# The Haldane–Rezayi state and its hollow-core parent

## 1. Premises and conventions

An even number $N$ of two-component (spin-½) particles occupies the lowest Landau level. Up particles sit at complex positions $z_i$, down particles at $w_j$, and $x_i$ denotes any of them. The magnetic length is $\ell$. Non-holomorphic one-particle factors are not written. On a sphere with $N_\phi$ flux quanta, in stereographic coordinates, a state is then a polynomial of degree at most $N_\phi$ in each coordinate.

Let $J=\prod_{i<j}(x_i-x_j)$ run over all pairs, and define for equal numbers of up and down particles
$$\Psi_q=F\,J^q,\qquad F=\det\left[\frac{1}{(z_i-w_j)^2}\right].$$
Since $F$ is antisymmetric within each component, $\Psi_q$ describes fermions for even $q$ and bosons for odd $q$. Its double poles are cancelled for $q\ge2$, so these members are polynomials.

For a pair with separation $r$ and centre $R$, write $\Psi=\sum_m c_m(R)\,r^m$ at fixed $R$ and fixed other particles. The interaction is independent of spin. It assigns a positive energy $V_m$ to selected relative angular momenta $m$ and zero to the rest:

- $q=2$, fermions: only $V_1>0$ (the hollow core, since $V_0=0$).
- $q=3$, bosons: only $V_0,V_2>0$.

The energy is a sum of non-negative terms, so a zero mode must have $c_m=0$ for every penalised $m$ and every pair.

This condition also holds on the sphere. Odd pair polynomials divisible by $r^3$ are $r^3$ times symmetric polynomials of degree $N_\phi-3$ in each coordinate. They therefore carry pair angular momenta $L=N_\phi-3,N_\phi-5,\dots$, and the missing channel is $L=N_\phi-1$, that is, $m=1$. The same argument with $r^4$ and even polynomials covers $m=0,2$. On the torus the interaction is defined by the same local conditions.

**Reduction of $q=3$ to $q=2$.** A bosonic zero mode vanishes at every coincidence, hence is divisible by $J$. For any pair,
$$\frac{J}{r}\propto\prod_x\left[(R-x)^2-\frac{r^2}{4}\right],$$
where $x$ runs over the other particles and the proportionality factor is independent of $r$. This is even in $r$. Division by $J$ thus turns $c_0=c_2=0$ into $c_1=0$, and multiplication by $J$ reverses the step. Zero modes of the two models correspond one to one, with $N_\phi$ differing by $N-1$. It suffices to treat $q=2$.

## 2. $\Psi_2$ is a zero mode

For equal spins, $F$ is regular and antisymmetric, hence vanishes at least linearly. Together with $J^2$ this gives a factor $r^3$, so $c_1=0$.

For $z_1\to w_1$, the expansion of the determinant gives
$$F=\frac{A}{r^2}+O(r^0),$$
where $A$ is the minor without $z_1,w_1$ and is independent of $R$. Since $J^2/r^2$ is even in $r$, the product has no linear term, so again $c_1=0$. The degree of $\Psi_2$ in each coordinate is $2(N-1)-2$, hence
$$N_\phi=2N-4 .$$

## 3. It is the unique densest zero mode

**Three-particle lemma.** Let $\Psi$ be any $q=2$ zero mode. If an up–down pair is placed at $R$, then $\Psi=O((R-x)^4)$ as $R$ approaches a third particle $x$.

*Proof.* Take the third particle up; the other case follows by exchanging the components. Expand $\Psi$ in homogeneous polynomials of the relative coordinates of $z_1,z_2,w$, at fixed centre of the three. The condition $c_1=0$ reads
$$(\partial_{z_1}-\partial_w)\Psi\big|_{w=z_1}=0 .$$
The derivative leaves the centre of the three unchanged, so each homogeneous part obeys the condition separately. Each part also contains $(z_1-z_2)^3$. In degree 3 the only candidate is $(z_1-z_2)^3$ itself, for which the left side is $3(z_1-z_2)^2\neq0$. Hence the lowest degree is at least 4. At $z_1=w=R$, $z_2=x$, all relative coordinates are proportional to $R-x$, which proves the lemma. $\square$

Degree 4 does occur: $(z_1-z_2)^3(z_1+z_2-2w)$ satisfies the condition.

**Bound on the flux.** Let $\Psi$ be a zero mode with any numbers of up and down particles, and $N_\phi\le2N-4$. Put $F_\Psi=\Psi/J^2$. It has no poles between equal spins. Near $z_1=w_j$,
$$F_\Psi=\frac{A_j(R)}{r^2}+O(r^0)\quad\text{at fixed }R .$$
The denominator of $A_j$ contains $(R-x)^4$ for each of the $N-2$ other particles. The lemma cancels these factors, so $A_j$ is a polynomial in $R$ of degree at most
$$2N_\phi-4(N-2).$$

If $N_\phi<2N-4$, this bound is negative and $A_j=0$. Then $F_\Psi$ has no poles in $z_1$ and decays at infinity, so it vanishes by Liouville's theorem. No zero mode exists.

**Uniqueness.** If $N_\phi=2N-4$, each $A_j$ is independent of $R$. Therefore no simple pole arises when $w_j$ instead of $R$ is held fixed. Since $F_\Psi$ decays as $z_1^{-2}$ or faster,
$$F_\Psi=\sum_j\frac{A_j}{(z_1-w_j)^2}.$$
The function $A_j$ of the remaining $N-2$ particles inherits antisymmetry, the local conditions and the decay. By induction it is proportional to the determinant for those particles, and antisymmetry fixes the relative signs. The sum is the Laplace expansion of $\det[1/(z_i-w_j)^2]$, so $\Psi\propto\Psi_2$.

If the numbers of up and down particles differ, removing pairs ends with particles of one kind. Their function has no poles and decays, hence vanishes.

The zero mode therefore occurs only at $S_z=0$. The interaction conserves total spin, and a multiplet with $S>0$ would also contain $S_z\ne0$. Hence $S=0$. Likewise, a single rotationally invariant level has $L=0$. This proves that $\Psi_2$ is the unique zero mode at $N_\phi=2N-4$, a uniform singlet, and that no denser zero mode exists. For $q=2,3$ together,
$$N_\phi=q(N-1)-2,\qquad \nu=\lim_{N\to\infty}\frac{N}{N_\phi}=\frac1q .$$

## 4. Conformal block with $c=-2$

Let $\chi_\pm$ be the currents of free symplectic fermions, anticommuting fields with
$$\langle\chi_+(z)\chi_-(w)\rangle=\frac1{(z-w)^2},\qquad \langle\chi_-(z)\chi_+(w)\rangle=-\frac1{(z-w)^2}.$$
Wick's theorem gives $\langle\chi_+(z_1)\chi_-(w_1)\chi_+(z_2)\chi_-(w_2)\cdots\rangle=F$. A free boson with $\langle\varphi(z)\varphi(w)\rangle=-\ln(z-w)$ and a neutralising charge at infinity gives $\langle\prod_i e^{i\sqrt q\,\varphi(x_i)}\rangle=J^q$. Thus $\Psi_q$ is the product of the two correlators.

The stress tensor is $T=-{:}\chi_+\chi_-{:}$, because one contraction yields
$$T(z)\chi_\pm(w)\sim\frac{\chi_\pm(z)}{(z-w)^2}=\frac{\chi_\pm(w)}{(z-w)^2}+\frac{\partial\chi_\pm(w)}{z-w}+\dots,$$
the form required for weight 1. Two contractions give
$$\langle T(z)T(w)\rangle=\frac1{(z-w)^2}\cdot\frac{-1}{(z-w)^2}=-\frac{1}{(z-w)^4}.$$
Comparison with $\tfrac c2(z-w)^{-4}$ gives $c=-2$ for the symplectic-fermion factor.

## 5. Torus degeneracy $5q$

Take periods $1$ and $\tau$ with $\operatorname{Im}\tau>0$, $N_\phi=qN$ and $q=2$ or $3$. Let $Z=\sum_i x_i$ and $G=\Psi/\prod_{i<j}\theta_1(x_i-x_j)^q$, where $\theta_1$ is the odd Jacobi theta function. The magnetic boundary conditions give, with constants $C_1,C_2$ common to all particles,
$$G(x_i+1)=C_1G,\qquad G(x_i+\tau)=C_2\,e^{-2\pi iqZ}G .$$

**Centre of mass.** Translate all particles together:
$$UG=G(x+1/N),\qquad VG=e^{2\pi iqZ}G(x+\tau/N).$$
$U$ and $V$ preserve the conditions, commute, and have $N$-th powers proportional to the identity. They can be diagonalised together, with eigenvalues $u,v$. At fixed differences, $G$ is then a function of $Z$ obeying
$$g(Z+1)=u\,g(Z),\qquad g(Z+\tau)=v\,e^{-2\pi iqZ}g(Z).$$
The Fourier coefficients of $g$ obey a recursion of step $q$, which leaves $q$ solutions $g_k$. Hence $G=\sum_k g_k(Z)F_k$, where $F_k$ depends on differences and acquires constant factors $\omega_1,\omega_2$ when one particle moves by $1$ or $\tau$. Moving all particles changes no difference, so $\omega_1^N=\omega_2^N=1$.

**Allowed sectors.** Since $\theta_1$ is odd, the local argument of Section 3 applies to each $F_k$. Its double-pole coefficient $A_j(R)$ has no poles and acquires $\omega_1^2,\omega_2^2$ under the periods. Its modulus is periodic and bounded, so $A_j$ is constant. Either $\omega_1^2=\omega_2^2=1$ or all $A_j$ vanish. In the latter case $F_k$ is constant in each coordinate and antisymmetric among equal spins, so for $N\ge4$ it vanishes.

For signs $\omega_1,\omega_2=\pm1$ define
$$f_{\omega_1\omega_2}(y)=\sum_{n=-\infty}^{\infty}\omega_2^{\,n}\,\frac{\pi^2\,[\cos\pi(y+n\tau)]^{(1-\omega_1)/2}}{\sin^2\pi(y+n\tau)} .$$
It has the required factors, is even, and has the pole $1/y^2$.

- **Three sectors with at least one minus sign.** A pole-free function is constant and must vanish. The induction of Section 3 gives the single solution $\det f(z_i-w_j)$ in each sector.
- **Sector $(+,+)$.** A constant $t$ may be added to $f$. The matrix of ones has rank one, so
$$\det[f(z_i-w_j)+t]=D+tC .$$
For one pair, $D=f$ and $C=1$ span the solutions. For more pairs, the pole coefficients of $D$ and $C$ are the $D$ and $C$ with one pair fewer. By induction, subtracting a combination of $D$ and $C$ removes all poles, and the constant, antisymmetric remainder vanishes. There are two solutions.

Unequal numbers of up and down particles again give none, because the reduction ends with at least two equal spins and a constant antisymmetric function. With $q$ centre-of-mass functions per solution, the degeneracy for even $N\ge4$ is
$$q\,(1+1+1+2)=5q ,$$
which is 10 for the fermionic hollow core.

## 6. The critical $d$-wave pairing function

Consider fermions with the mean-field Hamiltonian
$$H=\sum_{k\sigma}\xi_k c^\dagger_{k\sigma}c_{k\sigma}+\sum_k\left(\Delta_k c^\dagger_{k\uparrow}c^\dagger_{-k\downarrow}+\text{h.c.}\right),$$
with $\xi_k=\eta k^2-\mu$, $\Delta_k=\Delta_0(k_x-ik_y)^2$ and $\eta,\Delta_0>0$. In the basis of empty and occupied pair states, the matrix has diagonal $0,2\xi_k$ and off-diagonal elements $\Delta_k^*,\Delta_k$. Its lower eigenvalue is $\xi_k-E_k$ with $E_k=\sqrt{\xi_k^2+|\Delta_k|^2}$, and the ratio of pair to empty amplitude is
$$g_k=-\frac{E_k-\xi_k}{\Delta_k^*}.$$

At $k=0$ the gap is $E_0=|\mu|$, and the occupation $\tfrac12(1-\xi_0/E_0)$ is 1 for $\mu>0$ (weak pairing) and 0 for $\mu<0$ (strong pairing). The transition is at $\mu=0$. There
$$g_k=-\kappa e^{-2i\theta_k},\qquad \kappa=\frac{\sqrt{\eta^2+\Delta_0^2}-\eta}{\Delta_0}.$$
Insert a convergence factor $e^{-sk^2}$ and write $z=|z|e^{i\phi}$. The angular integral of $e^{ik|z|\cos(\theta-\phi)}e^{-2i\theta}$ is $-2\pi J_2(k|z|)e^{-2i\phi}$, with $J_2$ the Bessel function, so
$$g(z)=\frac{\kappa e^{-2i\phi}}{2\pi}\int_0^\infty k\,J_2(k|z|)e^{-sk^2}dk
=\frac{\kappa}{\pi z^2}\left[1-(1+b)e^{-b}\right],\qquad b=\frac{|z|^2}{4s}.$$
As $s\to0$, $g(z)\to\kappa/(\pi z^2)$. The part of the ground state with $N$ particles is $\det g(z_i-w_j)\propto F$. In this mean-field description, the pairing factor of $\Psi_q$ is that of the weak–strong $d$-wave transition.

## 7. Illustration: two-component bosons at $\nu=1$

Bosons require odd $q$, and $\nu=1$ corresponds to $q=1$. Near $z_1=w_1$ the formal expression $\Psi_1$ behaves as $1/r$, so it is not a lowest-Landau-level state. For a single up–down pair, the relative weight outside a distance $a$ is
$$W(a)=\int_a^\infty\frac{e^{-r^2/4\ell^2}}{r}\,dr=\frac12E_1\left(\frac{a^2}{4\ell^2}\right),$$
with $E_1$ the exponential integral. It equals 2.71 at $a=$ 0.1 $\ell$ and 7.31 at $a=$ 0.001 $\ell$, and diverges as $\ln(1/a)$ for $a\to0$. The formula therefore provides no normalisable state at $\nu=1$.

The plot below shows $W(a)$ for a single up–down pair at $q=1$, with $a$ in units of $\ell$ on a logarithmic axis, together with $\ln(\ell/a)$. Towards small $a$ the two curves run parallel, so each further decade in $a$ adds the same weight, 2.30, and the norm does not converge.

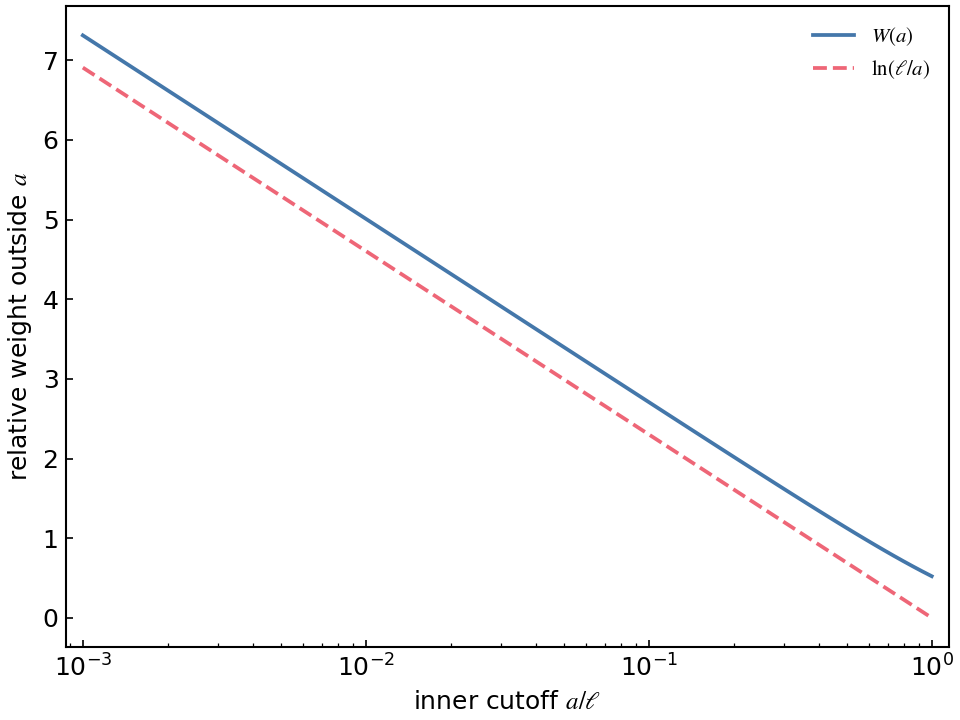

The first bosonic member is $q=3$, at $\nu=1/3$. For $N=$ 8 bosons on the sphere, its flux is $3N-5=$ 19, whereas continuing the flux formula to $q=1$ would give $N-3=$ 5. By Section 3, the $V_0,V_2$ model has no zero mode at the latter flux and exactly one, the singlet $\Psi_3$, at the former. On the torus at $\nu=1/3$ the same model has $5q=$ 15 zero modes.